# Depolarisation factors of an ellipsoid and Gans absorption, with the needle and disc limits

I want the absorption cross-section of a small metal ellipsoid in a polymer, for one orientation and for the average over all orientations. The route is to solve the electrostatic problem with confocal surfaces, read off the polarisability, and obtain the absorbed power from the field inside.

## Premises and conventions

- SI units, fields as real parts of amplitudes times $e^{-i\omega t}$. An absorbing particle then has $\operatorname{Im}\varepsilon>0$.
- The particle is a homogeneous, isotropic, non-magnetic ellipsoid with semi-axes $a_1,a_2,a_3$ along $x_1,x_2,x_3$ and volume $V=\tfrac{4\pi}{3}a_1a_2a_3$. Its relative permittivity is $\varepsilon=\varepsilon'+i\varepsilon''$, local and with $\varepsilon''>0$.
- The polymer is lossless and non-magnetic, with real relative permittivity $\varepsilon_m>0$.
- All dimensions of the particle are small against the wavelength in the polymer and against $c/(\omega|\sqrt\varepsilon|)$. I therefore work at leading order in size: near the particle $\mathbf E=-\nabla\phi$, and the incident field is uniform there.
- The polarisability $\alpha$ is a volume, defined by $p=\varepsilon_0\varepsilon_m\,\alpha E_0$.
- The wavenumber in the polymer is $k=\sqrt{\varepsilon_m}\,\omega/c$.

## Step 1: a confocal coordinate

For a point outside the ellipsoid I define $\xi>0$ by
$$\sum_i\frac{x_i^2}{a_i^2+\xi}=1 .$$
The left side exceeds 1 at $\xi=0$ and falls steadily to zero as $\xi$ grows, so there is one such $\xi$. The particle's surface is $\xi=0$. Replacing every $a_i$ by the largest or by the smallest semi-axis gives
$$r^2-a_{\max}^2\le\xi\le r^2-a_{\min}^2 ,$$
hence $\xi/r^2\to1$ far away.

I write $Q_n=\sum_i x_i^2/(a_i^2+\xi)^n$, so that $Q_1=1$. Differentiating $Q_1=1$ with respect to $x_i$ gives
$$\partial_i\xi=\frac{2x_i}{(a_i^2+\xi)\,Q_2},\qquad |\nabla\xi|^2=\frac{4}{Q_2}.$$

For the Laplacian I differentiate $Q_2\,\partial_i\xi=2x_i/(a_i^2+\xi)$ once more and sum over $i$:
$$Q_2\nabla^2\xi+\nabla Q_2\cdot\nabla\xi=\sum_i\frac{2}{a_i^2+\xi}-\frac{4Q_3}{Q_2}.$$
From $\partial_iQ_2=2x_i/(a_i^2+\xi)^2-2Q_3\,\partial_i\xi$ I get
$$\nabla Q_2\cdot\nabla\xi=\frac{4Q_3}{Q_2}-\frac{8Q_3}{Q_2}=-\frac{4Q_3}{Q_2}.$$
The $Q_3$ terms cancel. With
$$f(\xi)=\sqrt{(\xi+a_1^2)(\xi+a_2^2)(\xi+a_3^2)},\qquad \frac{f'}{f}=\frac12\sum_i\frac1{a_i^2+\xi},$$
what remains is
$$\nabla^2\xi=\frac{4}{Q_2}\frac{f'}{f}.$$

## Step 2: the dipole-like exterior solution

For a field along axis $j$ I try the potential $x_jG_j(\xi)$. The product rule gives
$$\nabla^2(x_jG_j)=x_j\left(G_j''|\nabla\xi|^2+G_j'\nabla^2\xi\right)+2G_j'\,\partial_j\xi$$
$$=\frac{4x_j}{Q_2}\left[G_j''+G_j'\frac{f'}{f}+\frac{G_j'}{a_j^2+\xi}\right].$$
The bracket vanishes when $G_j'$ is proportional to $1/[(a_j^2+\xi)f]$. I choose the solution that vanishes at infinity:
$$G_j(\xi)=\int_\xi^\infty\frac{ds}{(s+a_j^2)\,f(s)} .$$
At large $s$ the integrand tends to $s^{-5/2}$. Therefore $G_j\to\tfrac23\xi^{-3/2}\to 2/(3r^3)$, and $x_jG_j$ has the form of a dipole potential far away.

I also need its flux through a confocal surface, whose normal lies along $\nabla\xi$:
$$\nabla(x_jG_j)\cdot\nabla\xi=G_j\,\partial_j\xi+x_jG_j'|\nabla\xi|^2=\partial_j\xi\left[G_j-\frac{2}{f(\xi)}\right].$$
The last form uses $x_j|\nabla\xi|^2=2(a_j^2+\xi)\,\partial_j\xi$.

## Step 3: matching at the surface

With the applied field $E_0$ along axis $j$, I take
$$\phi_{\rm in}=-E_{\rm in}x_j,\qquad \phi_{\rm out}=-E_0x_j\left[1-B\,G_j(\xi)\right].$$
Both are harmonic. I define the depolarisation factor
$$L_j=\frac{a_1a_2a_3}{2}\,G_j(0)=\frac{a_1a_2a_3}{2}\int_0^\infty\frac{ds}{(s+a_j^2)\,f(s)}$$
and the scaled coefficient $\beta_j=2B/(a_1a_2a_3)$, so that $BG_j(0)=\beta_jL_j$.

Continuity of $\phi$ at $\xi=0$ requires
$$E_{\rm in}=E_0(1-\beta_jL_j).$$
Continuity of the normal displacement, with $f(0)=a_1a_2a_3$, requires
$$\varepsilon_m(1-\beta_jL_j+\beta_j)=\varepsilon(1-\beta_jL_j).$$
The common factor $\partial_j\xi$ has dropped out, so both conditions hold over the whole surface. Solving them,
$$\beta_j=\frac{\varepsilon-\varepsilon_m}{D_j},\qquad E_{\rm in}=\frac{\varepsilon_m}{D_j}E_0,\qquad D_j=\varepsilon_m+L_j(\varepsilon-\varepsilon_m).$$
The interior field is uniform.

This solution is unique. Let $w$ be the difference of two solutions. It obeys $\nabla\cdot(\varepsilon_{\rm loc}\nabla w)=0$, where $\varepsilon_{\rm loc}$ is $\varepsilon$ inside and $\varepsilon_m$ outside, and it vanishes at infinity at least as fast as $1/r$. Multiplying by $w^*$ and integrating over all space gives $\int\varepsilon_{\rm loc}|\nabla w|^2\,d^3r=0$. The imaginary part forces $\nabla w=0$ inside, because $\varepsilon''>0$. The real part then forces $\nabla w=0$ outside, so $w=0$.

## Step 4: polarisability

Far from the particle the induced part of the potential is
$$E_0B\,x_j\frac{2}{3r^3}=E_0\frac{a_1a_2a_3\,\beta_j}{3}\frac{x_j}{r^3}.$$
A dipole $p$ in the polymer has the potential $p\,x_j/(4\pi\varepsilon_0\varepsilon_mr^3)$. Equating the two gives $p=\varepsilon_0\varepsilon_mV\beta_jE_0$, hence
$$\boxed{\alpha_j=V\,\frac{\varepsilon-\varepsilon_m}{\varepsilon_m+L_j(\varepsilon-\varepsilon_m)}}$$

## Step 5: the sum rule

Adding the three integrals and using $\sum_i1/(s+a_i^2)=2f'/f$,
$$\sum_jL_j=a_1a_2a_3\int_0^\infty\frac{f'}{f^2}\,ds=a_1a_2a_3\left[-\frac1f\right]_0^\infty=1 .$$
Each integrand is positive, so each $L_j$ lies between 0 and 1. For a sphere the three are equal, $L=1/3$, and $\alpha/V=3(\varepsilon-\varepsilon_m)/(\varepsilon+2\varepsilon_m)$.

## Step 6: spheroids in closed form

**Prolate.** Let $a_1=a$ and $a_2=a_3=b<a$, with $e^2=1-b^2/a^2$. I substitute $u=ae/\sqrt{s+a^2}$, which gives
$$s+b^2=a^2e^2\,\frac{1-u^2}{u^2},\qquad ds=-\frac{2a^2e^2}{u^3}\,du .$$
The range $0<s<\infty$ becomes $e>u>0$, and
$$L_1=\frac{ab^2}{2}\int_0^\infty\frac{ds}{(s+a^2)^{3/2}(s+b^2)}=\frac{1-e^2}{e^3}\int_0^e\frac{u^2}{1-u^2}\,du .$$
Since $u^2/(1-u^2)=1/(1-u^2)-1$,
$$\boxed{L_1=\frac{1-e^2}{e^2}\left[\frac1{2e}\ln\frac{1+e}{1-e}-1\right]},\qquad L_2=L_3=\frac{1-L_1}{2}.$$

**Oblate.** Let $a_1=a_2=a$ and $a_3=b<a$, again with $e^2=1-b^2/a^2$. The substitution $v=ae/\sqrt{s+b^2}$ gives $s+a^2=a^2e^2(1+v^2)/v^2$. The upper limit is $v_0=e/\sqrt{1-e^2}$, and
$$L_3=\frac{\sqrt{1-e^2}}{e^3}\int_0^{v_0}\frac{v^2}{1+v^2}\,dv=\frac{\sqrt{1-e^2}}{e^3}\left(v_0-\arctan v_0\right).$$
Because $\arctan v_0=\arcsin e$,
$$L_3=\frac1{e^2}-\frac{\sqrt{1-e^2}}{e^3}\arcsin e,\qquad L_1=L_2=\frac{1-L_3}{2}.$$

## Step 7: absorption

The mean power dissipated in the particle is
$$P=\tfrac12\,\omega\varepsilon_0\varepsilon''\int_V|\mathbf E_{\rm in}|^2\,d^3r .$$
For a field along axis $j$ this becomes $P=\tfrac12\omega\varepsilon_0\varepsilon''V|E_0|^2\varepsilon_m^2/|D_j|^2$. The incident intensity is $I_0=\tfrac12\varepsilon_0c\sqrt{\varepsilon_m}\,|E_0|^2$. Their ratio is
$$\sigma_j=\frac{P}{I_0}=\frac{\omega}{c}\,\varepsilon_m^{3/2}\,\frac{V\varepsilon''}{|D_j|^2}.$$

To connect this with $\alpha_j$, I set $u=\varepsilon-\varepsilon_m$. Then
$$\operatorname{Im}\frac{u}{\varepsilon_m+L_ju}=\frac{\operatorname{Im}[u(\varepsilon_m+L_ju^*)]}{|D_j|^2}=\frac{\varepsilon_m\varepsilon''}{|D_j|^2},$$
because $uu^*$ is real. It follows that $\sigma_j=k\operatorname{Im}\alpha_j$.

For a general polarisation, let $n_j$ be the components of the unit polarisation vector along the particle axes. The three responses superpose, and $|\mathbf E_{\rm in}|^2=|E_0|^2\sum_j|n_j|^2\varepsilon_m^2/|D_j|^2$ contains no cross terms. With all orientations equally likely the averages of the three $|n_j|^2$ are equal. They add to 1, so each is $1/3$:
$$\boxed{\langle\sigma_{\rm abs}\rangle=\frac k3\sum_{j=1}^3\operatorname{Im}\alpha_j}$$

At fixed $\varepsilon''$ the quantity $\operatorname{Im}\alpha_j$ is largest where the real part of $D_j$ vanishes:
$$\boxed{\varepsilon'=-\varepsilon_m\left(\frac1{L_j}-1\right)}$$

## Step 8: needle and disc limits

Let $q=a/b$ be the ratio of the long to the short semi-axis, so $1-e^2=1/q^2$.

**Needle.** The logarithm is
$$\frac12\ln\frac{1+e}{1-e}=\frac12\ln\frac{(1+e)^2}{1-e^2}=\ln[q(1+e)]\to\ln 2q ,$$
so for $q\to\infty$
$$L_1\simeq\frac{\ln 2q-1}{q^2},\qquad L_2=L_3\to\frac12 .$$
The long-axis resonance moves to $\varepsilon'\simeq-\varepsilon_mq^2/(\ln2q-1)$, and the transverse one tends to $\varepsilon'=-\varepsilon_m$.

**Disc.** Here $\arcsin e=\pi/2-\arcsin(1/q)=\pi/2-1/q+O(q^{-3})$. Expanding the oblate formula gives
$$L_3=1-\frac{\pi}{2q}+\frac{2}{q^2}+O(q^{-3}),\qquad L_1=L_2=\frac{\pi}{4q}-\frac1{q^2}+O(q^{-3}).$$
The in-plane resonance moves to $\varepsilon'\simeq-4q\varepsilon_m/\pi$, and the one along the normal tends to zero as $-\pi\varepsilon_m/(2q)$.

At fixed $\varepsilon$ the orientation averages become
$$\frac{\langle\sigma\rangle}{kV}\to\frac13\left[\frac{\varepsilon''}{\varepsilon_m}+\frac{8\varepsilon_m\varepsilon''}{|\varepsilon+\varepsilon_m|^2}\right]\quad\text{(needle)},$$
$$\frac{\langle\sigma\rangle}{kV}\to\frac13\left[\frac{2\varepsilon''}{\varepsilon_m}+\frac{\varepsilon_m\varepsilon''}{|\varepsilon|^2}\right]\quad\text{(disc)}.$$
In these fixed-$\varepsilon$ limits the resonance with $L_j\to0$ has moved past any chosen $\varepsilon$. To follow it I keep $q$ finite and let $\varepsilon$ vary with frequency.

## Step 9: resonance frequencies for a Drude metal

For the metal I adopt the model
$$\varepsilon(\omega)=\varepsilon_\infty-\frac{\omega_p^2}{\omega(\omega+i\gamma)},\qquad \varepsilon''=\frac{\omega_p^2\gamma}{\omega(\omega^2+\gamma^2)} ,$$
with constant $\varepsilon_\infty,\omega_p,\gamma>0$. With $A_j=\varepsilon_m(1-L_j)+L_j\varepsilon_\infty$ the denominator is
$$D_j=A_j-\frac{L_j\omega_p^2}{\omega(\omega+i\gamma)},\qquad |D_j|^2=\frac{(A_j\omega^2-L_j\omega_p^2)^2+A_j^2\gamma^2\omega^2}{\omega^2(\omega^2+\gamma^2)}.$$
Inserting this in $\sigma_j$, the factor $\omega^2+\gamma^2$ cancels:
$$\frac{\sigma_j}{V}=\frac{\varepsilon_m^{3/2}\omega_p^2}{cA_j^2}\,\frac{\gamma\omega^2}{(\omega^2-\omega_j^2)^2+\gamma^2\omega^2},$$
$$\omega_j^2=\frac{L_j\omega_p^2}{A_j}=\frac{\omega_p^2}{\varepsilon_\infty+\varepsilon_m(1/L_j-1)} .$$
Dividing numerator and denominator by $\omega^2$ leaves $\gamma/[(\omega-\omega_j^2/\omega)^2+\gamma^2]$. This is largest at $\omega=\omega_j$, where
$$\left(\frac{\sigma_j}{V}\right)_{\max}=\frac{\varepsilon_m^{3/2}\omega_p^2}{c\gamma A_j^2}.$$
Half of the maximum is reached at $\omega-\omega_j^2/\omega=\pm\gamma$. The two positive roots are $\sqrt{\omega_j^2+\gamma^2/4}\pm\gamma/2$, so the full width at half maximum is $\gamma$ for every shape.

A smaller $L_j$ lowers $\omega_j$. If $\varepsilon_\infty>\varepsilon_m$ it also lowers $A_j$ and so raises the peak.

## Numerical illustration: a model copper particle in a polymer

I represent the copper particle by the Drude metal of Step 9, with assumed parameters $\varepsilon_\infty=$ 9, $\hbar\omega_p=$ 9 eV and $\hbar\gamma=$ 0.1 eV. For the polymer I assume $\varepsilon_m=$ 2.25. The results belong to this model and are not measured properties of copper. The needle and the disc both have $q=$ 10, and the sphere is the reference. I quote $\sigma/V$, which does not depend on size under the premises.

The closed forms give $L_1=$ 0.0203 for the needle, against 0.0200 from its limiting formula. For the disc in its plane they give 0.0696, against 0.0785 from the leading term and 0.0685 from two terms.

The plot below shows the resonance energies $\hbar\omega_j$ against $q$, with $\varepsilon_\infty=$ 9, $\hbar\omega_p=$ 9 eV and $\varepsilon_m=$ 2.25 held fixed. All four branches start near the sphere's resonance at 2.45 eV. As $q$ grows, the needle's long-axis resonance falls fastest and the disc's in-plane resonance more slowly, while the other two rise slightly and level off.

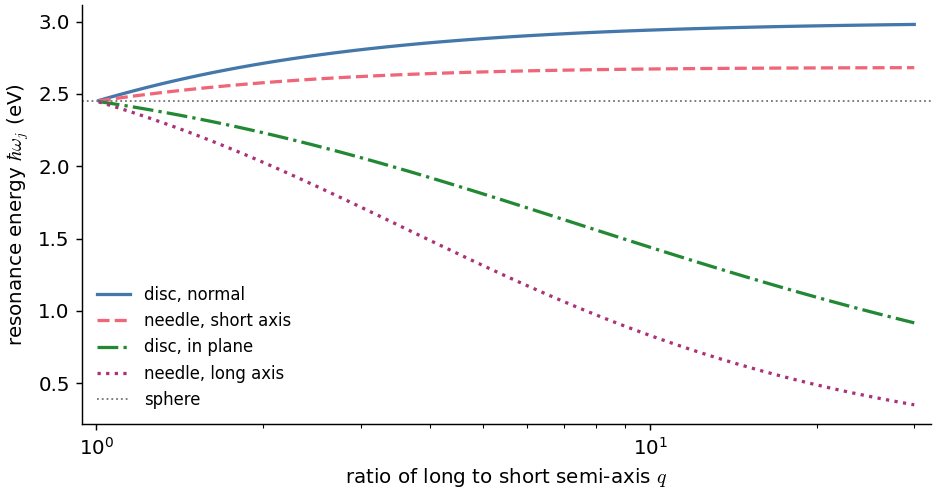

The table lists each resonance. The last column is the peak value for a field held along the named axis.

| Shape and axis | $L_j$ | $-\varepsilon_m(1/L_j-1)$ | $\hbar\omega_j$ (eV) | peak $\sigma_j/V$ (nm⁻¹) |
|---|---|---|---|---|
| Needle, long | 0.0203 | −109 | 0.830 | 2.43 |
| Disc, in plane | 0.0696 | −30.1 | 1.44 | 1.87 |
| Sphere | 0.333 | −4.50 | 2.45 | 0.684 |
| Needle, short | 0.490 | −2.34 | 2.67 | 0.449 |
| Disc, normal | 0.861 | −0.364 | 2.94 | 0.213 |

Now I average over orientations at the needle's long-axis resonance, 0.830 eV. The Gans formula gives
$\langle\sigma\rangle/V=$ 0.811 nm⁻¹ for needles, 0.00448 nm⁻¹ for discs and 1.67 × 10⁻⁴ nm⁻¹ for spheres. The two short axes supply a fraction 6.1 × 10⁻⁵ of the needle value. For equal metal volume, the randomly oriented model needles absorb 4860 times as much as the spheres at this photon energy.